# Correlation time of an easy-plane stochastic magnet

## The magnet and the claim

**Student:** A thermal magnet gets its noise from the same bath that damps it. How can its correlation time be free of the damping constant?

**Lecturer:** We will derive it twice, once with no bath acting during the motion and once with the bath kept throughout. Take a circular single-domain disc of volume $V$ and magnetisation $M_s\mathbf m$, with $|\mathbf m|=1$ and $z$ along the normal. It is classical and in thermal equilibrium at temperature $T$, with no current and no applied field. Units are SI, and the gyromagnetic ratio $\gamma>0$ is in radians per second per tesla.

The demagnetising factor is $N_z$ along the normal and $N_\parallel$ along every in-plane direction, so the demagnetising energy is $\tfrac12\mu_0M_s^2V[N_\parallel(1-m_z^2)+N_zm_z^2]$. A perpendicular anisotropy adds $-KVm_z^2$. Up to a constant the sum is

$$E=\tfrac12\mu_0M_sM_{\rm eff}V\,m_z^2,\qquad M_{\rm eff}=(N_z-N_\parallel)M_s-\frac{2K}{\mu_0M_s}.\tag{1}$$

We require $M_{\rm eff}>0$, which makes the plane easy. The energy does not depend on the in-plane direction, so there is no in-plane barrier. The effective field is $\mathbf B=-(M_sV)^{-1}\partial E/\partial\mathbf m=-\mu_0M_{\rm eff}m_z\hat{\mathbf z}$.

Write $m_z=u$, $m_x=\sqrt{1-u^2}\cos\varphi$ and $m_y=\sqrt{1-u^2}\sin\varphi$, and define a frequency and a pure number,

$$\Omega=\gamma\mu_0M_{\rm eff},\qquad \sigma^2=\frac{k_BT}{\mu_0M_sM_{\rm eff}V}.\tag{2}$$

The claim concerns the equilibrium average $C(t)=\langle m_x(0)\,m_x(t)\rangle$ for $t\ge0$:

$$C(t)\simeq\frac12\exp\left(-\frac{t^2}{2t_c^2}\right),\qquad t_c=\frac1{\Omega\sigma}=\frac1\gamma\sqrt{\frac{M_sV}{\mu_0M_{\rm eff}k_BT}}.\tag{3}$$

Its conditions are $\sigma\ll1$, a Gilbert damping $\alpha\ll\sigma$, and times short beside the relaxation time $\tau$ of $u$.

**Student:** Why does it start at one half? And which point of the decay is $t_c$?

**Lecturer:** $C$ is not normalised, and $t_c$ is the time at which the Gaussian has fallen to $e^{-1/2}$ of its initial value. The half comes from symmetry. With $\Delta\varphi=\varphi(t)-\varphi(0)$,

$$\cos\varphi(0)\cos\varphi(t)=\tfrac12\cos\Delta\varphi+\tfrac12\cos[2\varphi(0)+\Delta\varphi].$$

Rotational symmetry about $z$ makes $\varphi(0)$ uniform and independent of $u$ and $\Delta\varphi$. The second term therefore averages to zero, leaving

$$C(t)=\tfrac12\left\langle\sqrt{1-u(0)^2}\,\sqrt{1-u(t)^2}\,\cos\Delta\varphi\right\rangle.\tag{4}$$

Both routes start here, and both use the scaled time $s=t/t_c$.

## First route: a Boltzmann average over undamped orbits

**Lecturer:** Draw the initial state from the Boltzmann distribution and let it precess without damping or noise. The equation of motion is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B=\Omega u\,(m_y,\,-m_x,\,0).$$

Its $z$ component says that $u$ is constant. The other two describe a uniform rotation,

$$\Delta\varphi=-\Omega u\,t.\tag{5}$$

**Student:** Then nothing is forgotten. Every orbit is periodic, and its $m_x$ comes back to where it began. Where is the decay?

**Lecturer:** It is in the average. Each member of the ensemble has its own $u$ and so its own frequency, and cosines of different frequencies fall out of step. The area element on the unit sphere is $du\,d\varphi$, and by (1) and (2) the Boltzmann factor is $e^{-u^2/2\sigma^2}$. Putting (5) into (4) gives

$$C(t)=\frac12\,\frac{\int_{-1}^{1}(1-u^2)\cos(\Omega ut)\,e^{-u^2/2\sigma^2}\,du}{\int_{-1}^{1}e^{-u^2/2\sigma^2}\,du}.\tag{6}$$

For $\sigma\ll1$, extend both integrals to the whole real line. The weight becomes the normalised Gaussian $p(u)=e^{-u^2/2\sigma^2}/(\sigma\sqrt{2\pi})$, which obeys $up=-\sigma^2\,dp/du$.

Let $G(t)=\int p\cos(\Omega ut)\,du$. Differentiate with respect to time and integrate by parts:

$$\frac{dG}{dt}=-\Omega\int up\,\sin(\Omega ut)\,du=\Omega\sigma^2\int\frac{dp}{du}\sin(\Omega ut)\,du=-\Omega^2\sigma^2t\,G.$$

With $G(0)=1$ the solution is $G=e^{-\Omega^2\sigma^2t^2/2}=e^{-s^2/2}$. The term in $u^2$ follows from two time derivatives:

$$\int u^2p\,\cos(\Omega ut)\,du=-\frac1{\Omega^2}\frac{d^2G}{dt^2}=\sigma^2(1-s^2)\,e^{-s^2/2}.$$

Subtracting this from $G$ and halving, we have

$$C(t)=\tfrac12\left[1-\sigma^2(1-s^2)\right]e^{-s^2/2}.\tag{7}$$

The function $(1-s^2)e^{-s^2/2}$ tends to zero at large $s$ and has its extremes $1$ at $s=0$ and $-2e^{-3/2}$ at $s^2=3$. So (7) differs from (3) by at most $\sigma^2/2$, and it becomes (3) as $\sigma\to0$. The rate $1/t_c=\Omega\sigma$ is the root-mean-square precession frequency of the ensemble.

**Student:** You integrated over $|u|>1$, where a unit vector cannot go. What did that cost?

**Lecturer:** We can bound it. Let $P$ be the Gaussian weight outside $|u|\le1$, and let $f=(1-u^2)\cos(\Omega ut)$. The extended average of $f$ differs from the true one by $P(\langle f\rangle_{\rm out}-\langle f\rangle_{\rm in})$, where each average is normalised on its own region. Inside, $|f|\le1$, and outside, $|f|\le u^2-1$. The difference is thus at most $P\langle u^2\rangle_{\rm out}$ in magnitude, and the error in $C$ is at most

$$\eta=\int_1^\infty u^2p\,du=\frac{\sigma}{\sqrt{2\pi}}\,e^{-1/2\sigma^2}+\frac{\sigma^2}{2}\,{\rm erfc}\frac{1}{\sigma\sqrt2}.\tag{8}$$

This bound holds at every $t$ and vanishes faster than any power of $\sigma$ as $\sigma\to0$.

## Second route: a Langevin equation with the bath attached

**Student:** I still object. You set the damping to zero and then found an answer without damping in it. That cannot tell me how weak the damping has to be.

**Lecturer:** Then keep the bath, and put in no initial distribution. Use the Gilbert equation with a thermal field $\mathbf b$,

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf B+\mathbf b)+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

The thermal field is Gaussian white noise of zero mean, read in the Stratonovich sense. Its strength is Brown's form of the fluctuation–dissipation theorem:

$$\langle b_i(t)\,b_j(t')\rangle=\frac{2\alpha k_BT}{\gamma M_sV}\,\delta_{ij}\,\delta(t-t').$$

Work in the right-handed frame $\mathbf e_r,\mathbf e_\varphi,\hat{\mathbf z}$ that turns with the in-plane direction of $\mathbf m$. Keep first order in $u$, $\dot u$, $\dot\varphi$ and $\mathbf b$, while allowing $\varphi$ itself to be of any size. Then $\dot{\mathbf m}=\dot\varphi\,\mathbf e_\varphi+\dot u\,\hat{\mathbf z}$, and $\mathbf m$ may be replaced by $\mathbf e_r$ in both cross products. Since $\mathbf e_r\times\mathbf e_\varphi=\hat{\mathbf z}$ and $\mathbf e_r\times\hat{\mathbf z}=-\mathbf e_\varphi$, the two components are

$$\dot\varphi+\alpha\dot u=-\Omega u+\gamma b_z,\qquad \dot u-\alpha\dot\varphi=-\gamma b_\varphi.$$

Solving for the two rates gives

$$\dot u=-\frac u\tau+\xi_u,\qquad \dot\varphi=-\frac{u}{\alpha\tau}+\xi_\varphi,\qquad \tau=\frac{1+\alpha^2}{\alpha\Omega},\tag{9}$$

with the noises

$$\xi_u=\frac{\gamma(\alpha b_z-b_\varphi)}{1+\alpha^2},\qquad \xi_\varphi=\frac{\gamma(b_z+\alpha b_\varphi)}{1+\alpha^2}.$$

The time $\tau$ in (9) is the out-of-plane relaxation time named in the claim.

**Student:** Both noises contain the same two fields, and your frame turns at random. Are you about to treat them as independent?

**Lecturer:** Yes, and it follows from their form. An isotropic white noise has the same strength in every orthonormal frame. The frame enters through $\partial b_\varphi/\partial\varphi=-b_r$, and $b_r$ is uncorrelated with the noise $\xi_\varphi$ that turns the frame, so the turning adds no drift. The cross-correlation of $\xi_u$ and $\xi_\varphi$ is proportional to $\alpha-\alpha=0$, and uncorrelated jointly Gaussian noises are independent. Each has the autocorrelation $2D\,\delta(t-t')$, where

$$D=\frac{\alpha\gamma k_BT}{(1+\alpha^2)M_sV}.$$

The stationary solution of the first equation in (9) is $u(t)=\int_{-\infty}^te^{-(t-t')/\tau}\xi_u(t')\,dt'$. Hence

$$\langle u(0)u(t)\rangle=2D\int_{-\infty}^0e^{-(t-2t')/\tau}dt'=D\tau\,e^{-t/\tau},\qquad D\tau=\frac{\gamma k_BT}{\Omega M_sV}=\sigma^2.\tag{10}$$

This answers your first question. The noise strength $D$ is proportional to $\alpha/(1+\alpha^2)$ and the relaxation time $\tau$ to its inverse. The damping sets how fast the tilt is renewed, and it cancels from the size of the tilt.

**Student:** But now the frequency changes during the motion, so you cannot average over fixed orbits.

**Lecturer:** We follow the accumulated angle instead:

$$\Delta\varphi=-\frac1{\alpha\tau}\int_0^tu(t')\,dt'+\int_0^t\xi_\varphi(t')\,dt'.$$

The two terms are independent, so their variances add. With (10) and the abbreviation $x=t/\tau$,

$$\langle\Delta\varphi^2\rangle=\frac{2\sigma^2}{\alpha^2\tau^2}\int_0^tdt_1\int_0^{t_1}dt_2\,e^{-(t_1-t_2)/\tau}+2Dt=\frac{2\sigma^2}{\alpha^2}\left(x-1+e^{-x}\right)+2\sigma^2x.$$

The angle is linear in Gaussian noises, so it is Gaussian with zero mean, and its even moments are $\langle\Delta\varphi^{2n}\rangle=(2n-1)!!\,\langle\Delta\varphi^2\rangle^n$. Because $(2n-1)!!/(2n)!=1/(2^nn!)$, the cosine series sums to $\langle\cos\Delta\varphi\rangle=e^{-\langle\Delta\varphi^2\rangle/2}$. To first order in $u$ the square roots in (4) equal one, and so

$$C(t)=\tfrac12e^{-\Phi},\qquad \Phi=\sigma^2\left[x+\frac{x-1+e^{-x}}{\alpha^2}\right].\tag{11}$$

**Student:** That has $\alpha$ all over it, and it does not look like a Gaussian in time.

**Lecturer:** Express it through $s$. By (3) and (9), $x=\alpha s/[\sigma(1+\alpha^2)]$, which turns the exponent into

$$\Phi=\frac{s^2}{2}\,\frac{g(x)}{(1+\alpha^2)^2}+\frac{\alpha\sigma s}{1+\alpha^2},\qquad g(x)=\frac{2(x-1+e^{-x})}{x^2}=2\int_0^1(1-v)\,e^{-xv}\,dv.$$

Insert $1-xv\le e^{-xv}\le1$ in the last integral to get $1-x/3\le g\le1$. Together with $g>0$ and $(1+\alpha^2)^{-2}\ge1-2\alpha^2$, this gives

$$-\frac{s^2}{2}\left(\frac{t}{3\tau}+2\alpha^2\right)\le\Phi-\frac{s^2}{2}\le\alpha\sigma s.\tag{12}$$

As $\alpha\to0$ at fixed $s$, the ratio $t/\tau$ goes to zero and both bounds vanish. Then $\Phi\to t^2/2t_c^2$, and we have (3) a second time.

**Student:** The term linear in $s$ beats the quadratic one near $t=0$, however small $\alpha$ is.

**Lecturer:** It does, but up to $t=t_c$ it adds no more than $\alpha\sigma$ to the exponent. The lower bound in (12) is the one that requires $t\ll\tau$. For the Gaussian to describe the decay itself, that must still hold at $t=t_c$, where

$$\frac{t_c}{\tau}=\frac{\alpha}{\sigma(1+\alpha^2)}.\tag{13}$$

Weak damping therefore means $\alpha\ll\sigma$, which is stronger than $\alpha\ll1$.

**Student:** And if $\alpha$ is small but well above $\sigma$?

**Lecturer:** Then $\Phi=\sigma^2(1+e^{-1}/\alpha^2)$ is still small at $t=\tau$, and the decay takes place at $x\gg1$. There (11) grows linearly in time, at the rate

$$\frac{\sigma^2(1+\alpha^{-2})}{\tau}=\frac{\gamma k_BT}{\alpha M_sV}.$$

The decay is then exponential, with a time constant that is proportional to $\alpha$ and independent of $M_{\rm eff}$.

## A disc with a tenfold reduced effective magnetisation

**Student:** Suppose perpendicular anisotropy cuts $M_{\rm eff}$ tenfold. The magnet tilts further out of the plane, so I would expect it to lose its memory sooner.

**Lecturer:** The tilt $\sigma$ grows by $\sqrt{10}$, but the frequency per unit tilt, $\Omega$, falls by $10$. Their product falls, and $t_c$ grows by $\sqrt{10}$. Since $\tau$ grows by $10$, the ratio $t_c/\tau$ falls by $\sqrt{10}$.

Take a model of a CoFeB disc at 300 K. Its parameters are all assumed, so the results belong to the model: diameter 30 nm, thickness 2 nm, $M_s$ = 10⁶ A/m, $N_z-N_\parallel$ = 0.8, $\gamma$ = 1.76 × 10¹¹ rad/(s T) and $\alpha$ = 0.01. By (1), the tenfold reduction takes $K$ = 4.52 × 10⁵ J/m³. To measure the effect of damping, define $t_*$ as the time at which $\Phi$ in (11) reaches $1/2$; for the Gaussian this time is $t_c$.

| Quantity | $K=0$ | $M_{\rm eff}$ reduced tenfold |
|---|---|---|
| $\mu_0M_{\rm eff}$ (T) | 1.01 | 0.101 |
| $\sigma$ | 0.0540 | 0.171 |
| $t_c$ (ps) | 105 | 331 |
| $\tau$ (ns) | 0.565 | 5.65 |
| $t_c/\tau$ | 0.185 | 0.0586 |
| $t_*/t_c$ | 1.031 | 1.008 |
| Largest gap $\sigma^2/2$ between (7) and (3) | 0.0015 | 0.015 |

The anisotropy brings $t_*$ closer to $t_c$ and enlarges the correction for finite tilt. For the larger of the two tilts, the bound (8) is $\eta$ = 2.5 × 10⁻⁹. With an assumed damping of 0.1 instead, the disc with $K=0$ has $t_c/\tau$ = 1.83 and $t_*/t_c$ = 1.43, so it violates the condition $\alpha\ll\sigma$ although $\alpha$ is well below one.

Compare the decay time $t_*$ from (11) with the damping-free $t_c$ of (3), plotted for both discs at 300 K as $\alpha$ alone is varied. For $\alpha\ll\sigma$ each curve lies flat at its own $t_c$, which is 105 ps for $K=0$ and 331 ps for the reduced $M_{\rm eff}$. Around $\alpha=\sigma$ it bends upward, and at stronger damping both approach the limit of exponential decay, $t_*=\alpha M_sV/(2\gamma k_BT)$, which does not contain $M_{\rm eff}$.

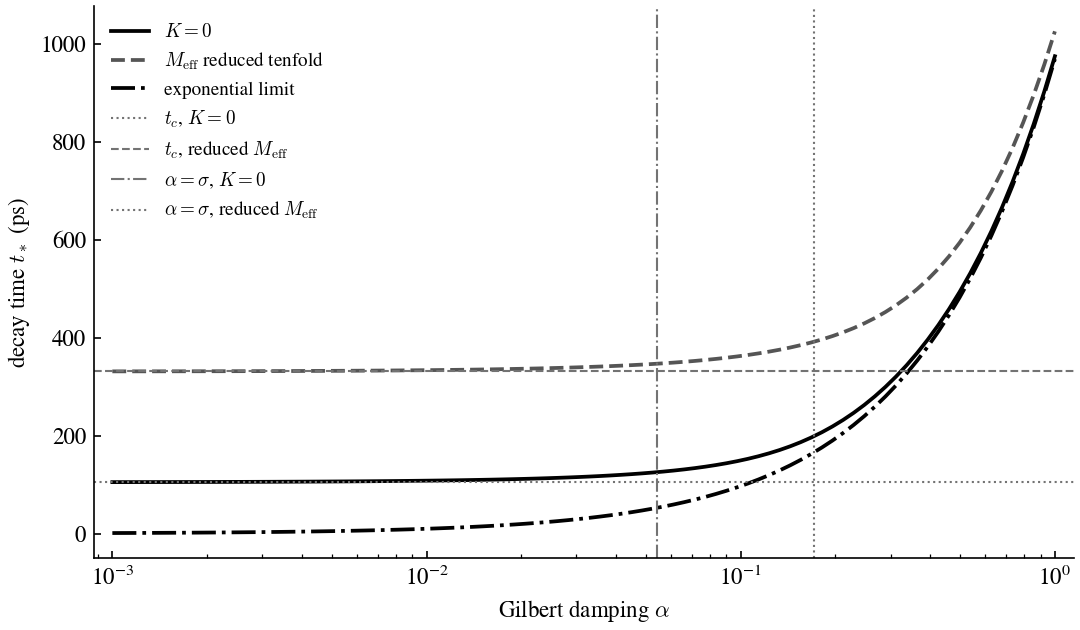

**Student:** Could I cancel $M_{\rm eff}$ altogether and make $t_c$ infinite?

**Lecturer:** That would leave the range of (3). As $M_{\rm eff}\to0$ the Boltzmann weight becomes uniform, and (6) gives $C(0)=1/3$ in place of $1/2$. The two conditions $\alpha\ll\sigma\ll1$ define a window,

$$\frac{k_BT}{M_sV}\ll\mu_0M_{\rm eff}\ll\frac{k_BT}{\alpha^2M_sV}.$$

For the model with $\alpha$ = 0.01, its ends are 2.93 mT and 29.3 T, and both columns of the table lie between them.

## What each route assumes

**Student:** Brown's noise strength is the one that produces the Boltzmann distribution. Have you not used the same input twice?

**Lecturer:** The routes share a physical model, and neither uses a result of the other. Both assume a classical single-domain magnet of fixed $M_s$, the energy (1) with $M_{\rm eff}>0$, rotational symmetry about the normal, no current or applied field, and equilibrium at one temperature. Beyond that their premises differ.

| | First route | Second route |
|---|---|---|
| Temperature enters through | Boltzmann weight of the initial state | Strength of the thermal field |
| Motion between $0$ and $t$ | Precession at constant energy | Gilbert damping with constant $\alpha$, and Gaussian white noise |
| Geometry | Whole sphere, with the limits extended at a cost bounded by (8) | First order in the tilt, for $\sigma\ll1$ |
| Source of the Gaussian in time | Gaussian spread of constant frequencies | Gaussian angle whose variance grows as $t^2$ for $\alpha^2\tau\ll t\ll\tau$ |
| Limit taken to reach (3) | $\sigma\to0$ at fixed $s$ | $\alpha/\sigma\to0$ at fixed $s$ |

**Student:** So each route takes for granted something that the other one calculates.

**Lecturer:** Yes. The first assumes that $u$ stays constant during the time $t$, and the second shows in (10) that it keeps its correlation for $t\ll\tau$. The second drops the terms of order $u^2$, and the first shows in (7) that, for undamped motion, they change $C$ by at most $\sigma^2/2$. Under the joint conditions $\alpha\ll\sigma\ll1$ and $t\ll\tau$, the in-plane autocorrelation is the Gaussian (3), and its width $t_c=\gamma^{-1}\sqrt{M_sV/(\mu_0M_{\rm eff}k_BT)}$ does not contain the damping.